# Appendix A. Wall potential and width of a carbon slit pore from the binding of CH₄

## A.1 Model and data

A CH₄ molecule is treated as a structureless particle of mass $m=16.04$ amu between two rigid, parallel, laterally uniform carbon walls. Each wall is assumed to exert the 9-3 potential

$$V(z)=\varepsilon\left[\frac{2}{15}\left(\frac{s}{z}\right)^{9}-\left(\frac{s}{z}\right)^{3}\right],\tag{A1}$$

where $z>0$ is the distance from the wall plane, $\varepsilon$ and $s$ are positive, and the free molecule at rest has zero energy. The width $w=2h$ is the distance between the two wall planes. The two potentials are assumed to add, so that at a displacement $x$ from the midplane

$$U(x)=V(h+x)+V(h-x),\qquad -h<x<h.\tag{A2}$$

The unknowns are $\varepsilon$, $s$ and $w$. The data below were made for this exercise, and the parameters inferred from them belong to the model. They refer to the slit and to an open wall with the same $\varepsilon$ and $s$. Each depth is reckoned from the potential minimum. Each quantum is the harmonic value $\hbar\sqrt{k/m}$ for vibration normal to the walls, with $k$ the curvature at the minimum. The errors are independent standard deviations.

| Site | Well depth (meV) | Vibrational quantum (meV) |
|---|---|---|
| Open wall | $D=125 \pm 2$ | $E_1=9.6 \pm 0.2$ |
| Slit | $B=235 \pm 3$ | $E_2=7.2 \pm 0.2$ |

## A.2 Merging of the wells

The derivatives of (A1) are

$$V'=\frac{3\varepsilon}{s}\left[\left(\frac{s}{z}\right)^{4}-\frac25\left(\frac{s}{z}\right)^{10}\right],\qquad V''=\frac{12\varepsilon}{s^2}\left[\left(\frac{s}{z}\right)^{11}-\left(\frac{s}{z}\right)^{5}\right].\tag{A3}$$

One wall therefore has an inflection point at $z=s$ and a single minimum, whose position, depth and curvature are

$$z_0=\left(\frac25\right)^{1/6}s,\qquad D=\frac{\sqrt{10}}{3}\,\varepsilon,\qquad V''(z_0)=\frac{27D}{z_0^2}.\tag{A4}$$

In the slit the midplane is stationary by symmetry. Its curvature, twice $V''(h)$, is positive for $h<s$ and negative for $h>s$. To find the other stationary points, put $x=h\tanh u$, so that $h\pm x=he^{\pm u}/\cosh u$. Then (A3) gives

$$U'(x)=\frac{6\varepsilon}{s}\left(\frac{s}{h}\right)^{10}\cosh^4u\,\sinh 4u\left[G(u)-\left(\frac{h}{s}\right)^{6}\right],\qquad G(u)=\frac25\cosh^6u\,\frac{\sinh 10u}{\sinh 4u}.\tag{A5}$$

The function $G$ tends to 1 as $u\to0$ and grows without bound as $u\to\infty$. It rises monotonically for $u>0$, since

$$\frac{d\ln G}{du}=6\tanh u+10\coth 10u-4\coth 4u$$

and $t\coth t$ increases for $t>0$.

For $h\le s$ the bracket in (A5) is thus positive at every $u>0$, and the midplane is the single minimum. For $h>s$ the bracket changes sign once, from negative to positive, which gives two symmetric minima with a barrier between them. Their root $u$ goes continuously to zero as $h$ falls to $s$. The wells merge at the width $w_c$ given by

$$w_c/s=2.\tag{A6}$$

Because $V\ge-D$, the slit potential obeys $U\ge-2D$, with equality when both wall distances equal $z_0$. The deepest binding is therefore $2D$, twice that of one wall, and occurs at

$$w_*=2z_0=2\left(\frac25\right)^{1/6}s<w_c.\tag{A7}$$

## A.3 Depth and vibration in the slit

Define $q=(w_*/w)^3$, so that the single-well range is $q\ge\sqrt{2/5}$. In that range each wall contributes $-V(h)$ to $B$ and $V''(h)$ to $k$. Division by the open-wall values (A4) gives two ratios that depend on $q$ alone:

$$r\equiv\frac{B}{D}=3q-q^3,\tag{A8}$$

$$\rho^2\equiv\left(\frac{E_2}{E_1}\right)^2=\frac23\,q^{5/3}\left(5q^2-2\right).\tag{A9}$$

At the merging width $\rho=0$ and $r=r_c=26/(5\sqrt{10})=1.64$.

For $w>w_c$ the energy of a minimum is stationary with respect to the position of the molecule. Its derivative with respect to $w$ can then be taken at a fixed distance from the nearer wall, and equals $V'(h+|x|)$. This is positive because $h+|x|>s>z_0$. The depth falls as the slit widens, so every double-well slit has $r<r_c$.

## A.4 Inversion

The open-wall data fix the wall potential through (A4):

$$z_0=\frac{\hbar}{E_1}\sqrt{\frac{27D}{m}},\qquad s=\left(\frac52\right)^{1/6}z_0,\qquad \varepsilon=\frac{3D}{\sqrt{10}}.\tag{A10}$$

The values are $z_0=0.309$ nm, $s=0.360$ nm and $\varepsilon=119$ meV. The width $w=2z_0q^{-1/3}$ follows once $q$ is known, and there are two routes to $q$.

**From the depths.** The ratio $r=1.88$ exceeds $r_c$, so the slit has a single well. With $q=2\cos\varphi$, equation (A8) becomes $2\cos3\varphi=-r$, whose positive roots in $q$ are

$$q_\pm=2\cos\frac{\pi\mp\arccos(r/2)}{3}.\tag{A11}$$

The root $q_-=0.793$ gives $w=0.668$ nm, wider than $w_*$. The root $q_+=1.194$ gives $w=0.582$ nm, narrower than $w_*$. Both slits have the same depth, but (A9) predicts $E_2=6.9$ meV for the first and 20.6 meV for the second. The datum selects $q_-$.

The plot below shows $r$ and $\rho$ from (A8) and (A9) against $w/w_c$ in the single-well range, with the ratios of the data as horizontal lines. The depth ratio passes through its maximum of 2 at $w_*$ and so takes the value 1.88 twice, at $w/w_c=0.809$ for $q_+$ and at 0.927 for $q_-$. The ratio of the quanta falls steadily to zero at $w_c$ and comes close to the datum $\rho=0.750$ only at the wider of these two slits.

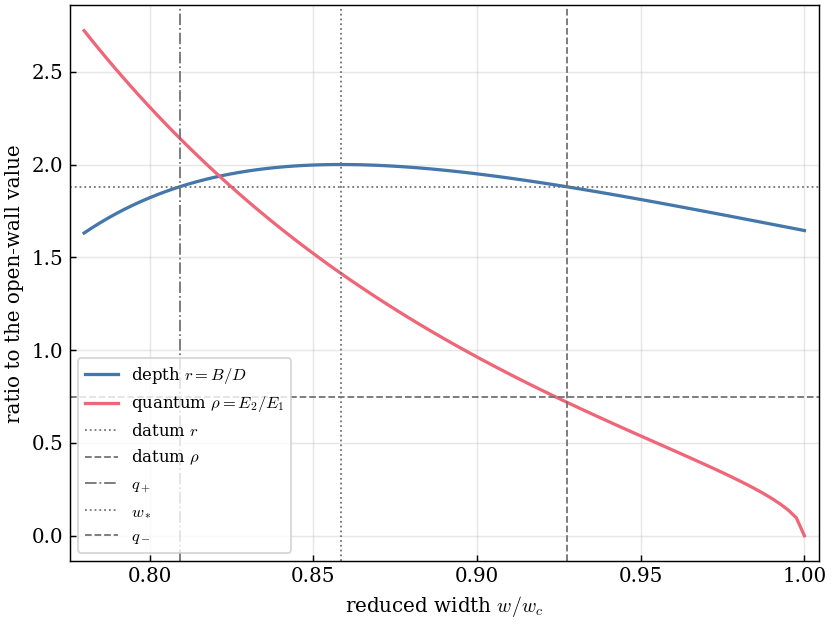

**From the quanta.** The right side of (A9) increases monotonically in the single-well range, so $\rho=0.750$ has one root there. It is $q=0.802$, which gives $w=0.665$ nm.

This route needs the depths to establish the single well. Solving $G(u)=(h/s)^6$ together with $U''(x)=\rho^2V''(z_0)$ yields a double-well slit of width 0.808 nm with the same $E_2$. Its depth is 170 meV, and the datum $B$ excludes it.

## A.5 Propagation of errors

The errors are propagated to first order. If an inferred quantity $f$ varies with the independent data $d_i$ as $\delta\ln f=\sum_i c_i\,\delta\ln d_i$, its standard deviation obeys

$$\left(\frac{\sigma_f}{f}\right)^2=\sum_i c_i^2\left(\frac{\sigma_i}{d_i}\right)^2.\tag{A12}$$

For the depth ratio this gives $\sigma_r=0.038$, which puts $r$ above $r_c$ by 6.1 standard deviations. From (A10),

$$\delta\ln\varepsilon=\delta\ln D,\qquad \delta\ln s=\delta\ln z_0=\tfrac12\,\delta\ln D-\delta\ln E_1,\tag{A13}$$

and $w_c$ and $w_*$ share the relative error of $s$.

The reduced width $\eta=w/w_c=(2/5)^{1/6}q^{-1/3}$ does not contain $z_0$. Logarithmic differentiation of (A8) and (A9) gives, for the two routes,

$$\delta\ln\eta=-K\,\delta\ln r,\qquad K=\frac{3-q^2}{9(1-q^2)},\tag{A14}$$

$$\delta\ln\eta=-L\,\delta\ln\rho,\qquad L=\frac{2(5q^2-2)}{5(11q^2-2)}.\tag{A15}$$

In $w=2\eta s$, one datum enters both $s$ and $\eta$, so its coefficients must be added before squaring. The depths and the quanta give, respectively,

$$\delta\ln w=\left(\tfrac12+K\right)\delta\ln D-K\,\delta\ln B-\delta\ln E_1,\tag{A16}$$

$$\delta\ln w=\tfrac12\,\delta\ln D-(1-L)\,\delta\ln E_1-L\,\delta\ln E_2.\tag{A17}$$

Insertion into (A12) yields the following errors.

| Route | Sensitivity | $\eta$ | $w$ (nm) |
|---|---|---|---|
| Depths | $K=0.709$ | $0.927 \pm 0.013$ | $0.668 \pm 0.020$ |
| Quanta | $L=0.0959$ | $0.924 \pm 0.003$ | $0.665 \pm 0.014$ |

The coefficient $K$ diverges at $q=1$, where the depth is stationary in the width. To second order about that point, $r=2-27(w/w_*-1)^2$. An error $\Delta r$ that lowers $r$ from its maximum thus shifts the inferred width by the fraction $\pm\sqrt{\Delta r/27}$. The coefficient $L$ remains finite, with the value $2/15$ at $w_*$, and vanishes at $w_c$.

Four data for three unknowns leave one test of consistency. By (A14) and (A15), the quantum predicted from the depths varies as $\delta\ln E_2=\delta\ln E_1+(K/L)\,\delta\ln r$. Its standard deviation is 1.1 meV for $q_-$ and 1.2 meV for $q_+$. With the error of the datum added in quadrature, prediction and datum differ by 0.27 standard deviations for $q_-$ and by 11 for $q_+$. The wider slit passes the test and the narrower one fails it.

## A.6 Inferred parameters

The quanta give the smaller error in the width, and with that route the parameters are

$$\varepsilon=(119 \pm 2)\ \text{meV},\qquad s=(0.360 \pm 0.008)\ \text{nm},\qquad w=(0.665 \pm 0.014)\ \text{nm}.$$

For these walls the two wells merge at $w_c=(0.720 \pm 0.016)$ nm. The deepest binding, $(250 \pm 4)$ meV, occurs at $w_*=(0.618 \pm 0.014)$ nm. The error of the common scale $z_0$ cancels in the ratios $w/w_c=0.924 \pm 0.003$ and $w/w_*=1.076 \pm 0.004$. The slit therefore lies between the two characteristic widths: its wells have merged into one at the midplane, and narrowing it to $w_*$ would deepen that well to $2D$.